\subsection*{Question}

A flat germanium membrane, 100 nm thick, is bonded without stress to a stretched soft polymer. When the polymer is released, the membrane has to shorten by $e=2\,\%$ along one direction, and it takes up a sinusoidal wave. How large is the peak strain in the germanium, and how can it be far smaller than $e$? I would like to see the wavelength and the amplitude derived too, not put in by hand.

\subsection*{Answer}

The wave replaces most of the compression by rotation of the film. What remains is a uniform compression equal to the critical strain $e_c$, plus a bending strain with peak value $2\sqrt{e_c(e-e_c)}$. Both follow from minimising the elastic energy.

\paragraph{Premises and signs.}
Let $x$ run along the compressed direction and $z$ point upwards out of the substrate, which fills $z\le 0$. Nothing varies along $y$, and the width along $y$ is held fixed. Tensile strain is positive, while $e>0$ denotes the imposed shortening per unit length. I assume the following.

\begin{itemize}
\item The film is a linear elastic plate of thickness $h$, thin compared with the wavelength, with small slopes. Its stress along $x$ is $M$ times its strain along $x$, where $M$ is the plane-strain modulus.
\item The substrate is linear elastic, isotropic and infinitely deep, with Young modulus $E_s$, Poisson ratio $\nu$ and plane-strain modulus $S=E_s/(1-\nu^2)$. Without the wave it would be free of stress after release.
\item The interface stays bonded in the normal direction and transmits no shear traction.
\item The deflection is $w(x)=A\cos kx$, with $A$ and $k$ to be found.
\end{itemize}

\paragraph{Step 1: strain in the film.}
With $u$ the displacement of the mid-plane along $x$, the mid-plane strain for small slopes is $u'+\frac12 w'^2$. As there is no shear traction, force balance along $x$ makes the membrane force uniform, and with it this strain. It therefore equals its average over a wavelength. The average of $u'$ is $-e$, and the average of $w'^2=k^2A^2\sin^2 kx$ is $k^2A^2/2$. Hence
\begin{equation}
\varepsilon_m=-e+a,\qquad a=\frac{k^2A^2}{4}.
\label{eq:membrane}
\end{equation}
The quantity $a$ is the part of the shortening that the wave absorbs. Bending adds $-\zeta w''$ at height $\zeta$ above the mid-plane, so the total strain is
\begin{equation}
\varepsilon(x,\zeta)=-(e-a)+\zeta k^2A\cos kx,\qquad -\frac h2\le\zeta\le\frac h2.
\label{eq:strain}
\end{equation}
The energy density is $\frac12M\varepsilon^2$. Integrate it over $\zeta$ and average over $x$. The cross term vanishes because the integral of $\zeta$ through the thickness is zero. The film energy per unit area is
\begin{equation}
U_f=\frac{Mh}{2}(e-a)^2+\frac{Mh^3k^4A^2}{48}.
\label{eq:film}
\end{equation}

\paragraph{Step 2: energy of the substrate.}
Take the Airy stress function
\begin{equation}
\phi=C(1-kz)e^{kz}\cos kx ,
\label{eq:airy}
\end{equation}
where $e^{kz}$ is the exponential function. It satisfies the biharmonic equation and decays with depth. Its stresses are
\begin{equation}
\sigma_{zz}=\frac{\partial^2\phi}{\partial x^2}=-Ck^2(1-kz)e^{kz}\cos kx,
\qquad
\sigma_{xx}=\frac{\partial^2\phi}{\partial z^2}=-Ck^2(1+kz)e^{kz}\cos kx .
\label{eq:stress}
\end{equation}
The shear stress $-\partial^2\phi/\partial x\,\partial z$ is proportional to $z$ times $e^{kz}$, so it vanishes at the surface, as required. Hooke's law in plane strain reads
\begin{equation}
\varepsilon_{zz}=\frac1S\left(\sigma_{zz}-\frac{\nu}{1-\nu}\,\sigma_{xx}\right).
\label{eq:hooke}
\end{equation}
The surface displacement is the integral of $\varepsilon_{zz}$ from $z=-\infty$ to $0$. The two integrals needed are
\begin{equation}
\int_{-\infty}^{0}(1-kz)e^{kz}\,dz=\frac2k,\qquad
\int_{-\infty}^{0}(1+kz)e^{kz}\,dz=0 .
\label{eq:integrals}
\end{equation}
The surface displacement is thus $-(2Ck/S)\cos kx$, while the surface stress is $-Ck^2\cos kx$. Setting the displacement equal to $w$ gives
\begin{equation}
\sigma_{zz}(x,0)=\frac{Sk}{2}\,w(x).
\label{eq:foundation}
\end{equation}
The stored energy is half the work of this traction. Since $w^2$ averages to $A^2/2$, the substrate energy per unit area is
\begin{equation}
U_s=\frac12\cdot\frac{Sk}{2}\cdot\frac{A^2}{2}=\frac{SkA^2}{8}.
\label{eq:substrate}
\end{equation}

\paragraph{Step 3: wavelength and critical strain.}
Replace $A^2$ by $4a/k^2$ in (\ref{eq:film}) and (\ref{eq:substrate}), and write $q=kh$. The total energy becomes
\begin{equation}
\frac{U}{Mh}=\frac12(e-a)^2+a f(q),\qquad
f(q)=\frac{q^2}{12}+\frac{S}{2Mq}.
\label{eq:energy}
\end{equation}
This form separates the two unknowns. For any $a>0$, the best $q$ is the one that minimises $f$. The first term of $f$ comes from bending and favours long waves; the second comes from the substrate and favours short ones. Setting $f'(q)=q/6-S/(2Mq^2)$ to zero gives
\begin{equation}
q^3=\frac{3S}{M},\qquad
\lambda=\frac{2\pi}{k}=2\pi h\left(\frac{M}{3S}\right)^{1/3}.
\label{eq:wavelength}
\end{equation}
It is a minimum because $f''(q)=1/6+S/(Mq^3)>0$. At this point $S/M=q^3/3$, so $f=q^2/12+q^2/6=q^2/4$. Call this value $e_c$:
\begin{equation}
e_c=\frac{q^2}{4}=\frac14\left(\frac{3S}{M}\right)^{2/3}.
\label{eq:critical}
\end{equation}
Under the stated premises, the wavelength does not depend on $e$.

\paragraph{Step 4: amplitude.}
It remains to minimise $\frac12(e-a)^2+ae_c$ over $a\ge0$. Its derivative is $a-(e-e_c)$. For $e\le e_c$ the minimum lies at $a=0$ and the film stays flat. For $e>e_c$ it lies at
\begin{equation}
a=e-e_c .
\label{eq:absorbed}
\end{equation}
Since $k^2=4e_c/h^2$, equation (\ref{eq:membrane}) gives
\begin{equation}
A=\frac{2\sqrt a}{k}=h\sqrt{\frac{e}{e_c}-1}.
\label{eq:amplitude}
\end{equation}

The sinusoid also satisfies the local balance of normal forces. The membrane force is a compression $Mhe_c$, and the substrate pulls the film back with the traction (\ref{eq:foundation}), so the plate equation is
\begin{equation}
\frac{Mh^3}{12}w''''+Mhe_c\,w''+\frac{Sk}{2}w=0 .
\label{eq:plate}
\end{equation}
For $w=A\cos kx$, the three terms are $Mq^4w/h^3\cdot h^2$ times $\frac1{12}$, $-\frac14$ and $\frac16$, which sum to zero.

\paragraph{Step 5: peak strain.}
The bending part of (\ref{eq:strain}) is largest at the film surfaces, $\zeta=\pm h/2$, at crests and troughs. Its peak is
\begin{equation}
\varepsilon_b=\frac h2k^2A
=\frac h2\cdot\frac{4e_c}{h^2}\cdot h\sqrt{\frac{e}{e_c}-1}
=2\sqrt{e_c(e-e_c)} .
\label{eq:bending}
\end{equation}
The mid-plane strain is $-(e-a)=-e_c$. It adds to the bending strain, so the tensile peak and the magnitude of the compressive peak differ:
\begin{equation}
\varepsilon_{\mathrm{tens}}=2\sqrt{e_c(e-e_c)}-e_c,\qquad
\varepsilon_{\mathrm{comp}}=2\sqrt{e_c(e-e_c)}+e_c .
\label{eq:peaks}
\end{equation}
The first expression is a tension when $e>\frac54e_c$. It occurs on top of the crests and at the underside of the troughs. The compressive peak occurs on the opposite faces.

\paragraph{When is the peak far below $e$?}
Factor (\ref{eq:bending}) as
\begin{equation}
\varepsilon_b=2\sqrt{e\,e_c}\,\sqrt{1-\frac{e_c}{e}},\qquad
\frac{\varepsilon_b}{e}=2\sqrt{\frac{e_c}{e}}\,\sqrt{1-\frac{e_c}{e}} .
\label{eq:ratio}
\end{equation}
For $e\gg e_c$ the last root tends to 1, so $\varepsilon_b\approx2\sqrt{e\,e_c}$, and its ratio to $e$ falls as $2\sqrt{e_c/e}$. The added mid-plane part $e_c$ is smaller still in this limit.

Just above the threshold the wave gives no such relief. Put $r=e/e_c>1$. The compressive peak is below the flat-film value $e$ when
\begin{equation}
1+2\sqrt{r-1}<r
\quad\Longleftrightarrow\quad
2<\sqrt{r-1}
\quad\Longleftrightarrow\quad
r>5 .
\label{eq:five}
\end{equation}
Between $e_c$ and $5e_c$, wrinkling raises the largest compressive strain above that of a flat film with the same shortening.

There is a condition from the other side too. The largest slope is $kA=2\sqrt{e-e_c}$, and the derivation took slopes to be small. The useful range is therefore $e_c\ll e\ll1$, which (\ref{eq:critical}) opens up when $S\ll M$. Thickness drops out of all the strains: at fixed $e$, a thinner film has a shorter wavelength and a smaller amplitude in proportion, but the same peak strain.

\paragraph{The germanium membrane.}
Let the film be a (001) layer with $x$ along [100] and $y$ along [010]. Its faces are free of normal stress to leading order in the thin-plate description, so $\sigma_{zz}=C_{12}\varepsilon_{xx}+C_{11}\varepsilon_{zz}=0$ with $\varepsilon_{yy}=0$. Eliminating $\varepsilon_{zz}$ from $\sigma_{xx}=C_{11}\varepsilon_{xx}+C_{12}\varepsilon_{zz}$ gives
\begin{equation}
M=C_{11}-\frac{C_{12}^2}{C_{11}} .
\label{eq:modulus}
\end{equation}
The compiled values $C_{11}=129$ GPa and $C_{12}=48$ GPa (Råsander 2015) yield $M=111$ GPa. For the polymer I use a model substrate with an assumed Young modulus of 2 MPa and an assumed Poisson ratio of 0.5, so $S=2.67$ MPa. The results below belong to this model.

\begin{itemize}
\item Critical strain, from (\ref{eq:critical}): $e_c=0.0433\,\%$.
\item Wavelength, from (\ref{eq:wavelength}): $\lambda=15.1$ $\mu$m.
\item Amplitude at $e=2\,\%$, from (\ref{eq:amplitude}): $A=673$ nm.
\item Largest slope: $kA=0.280$.
\item Peak bending strain, from (\ref{eq:bending}): $\varepsilon_b=0.582\,\%$. The short form $2\sqrt{e\,e_c}$ gives 0.588\,\%.
\item Tensile peak, from (\ref{eq:peaks}): 0.539\,\%.
\item Compressive peak, from (\ref{eq:peaks}): 0.625\,\% in magnitude.
\end{itemize}

Here $e/e_c=46.2$, well past the crossover at 5. The membrane shortens by 2\,\% overall, yet no point of the germanium is strained by as much as a third of that.

How far past the threshold must the film be compressed before wrinkling lowers its largest compressive strain? The plot shows this strain for the wrinkled film and for a film kept flat, both in units of $e_c$, against $r=e/e_c$ from the threshold $r=1$ upwards; in these units the curves need no material parameters. The wrinkled film is the more strained one up to the crossover at $r=5$, and beyond it the gap opens in its favour, reaching a factor of 3.2 for the germanium membrane.

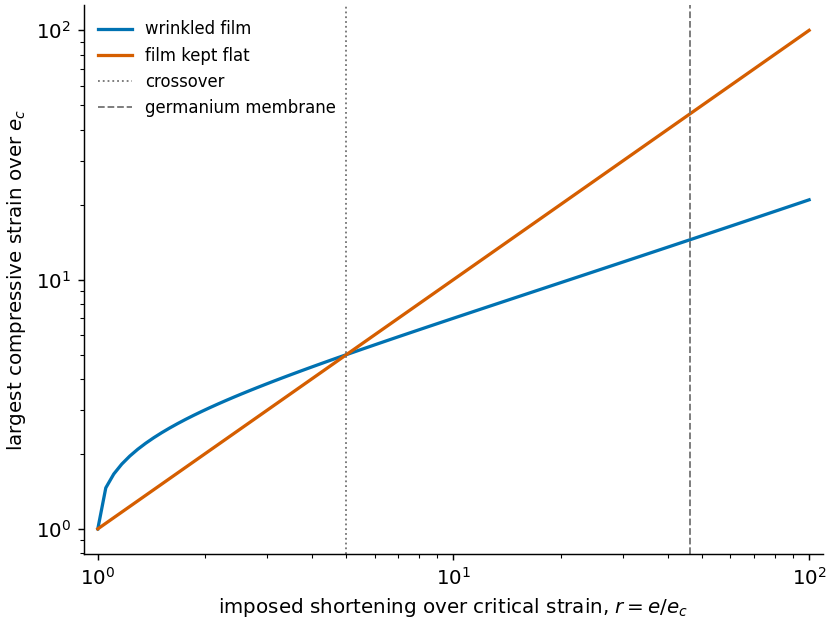

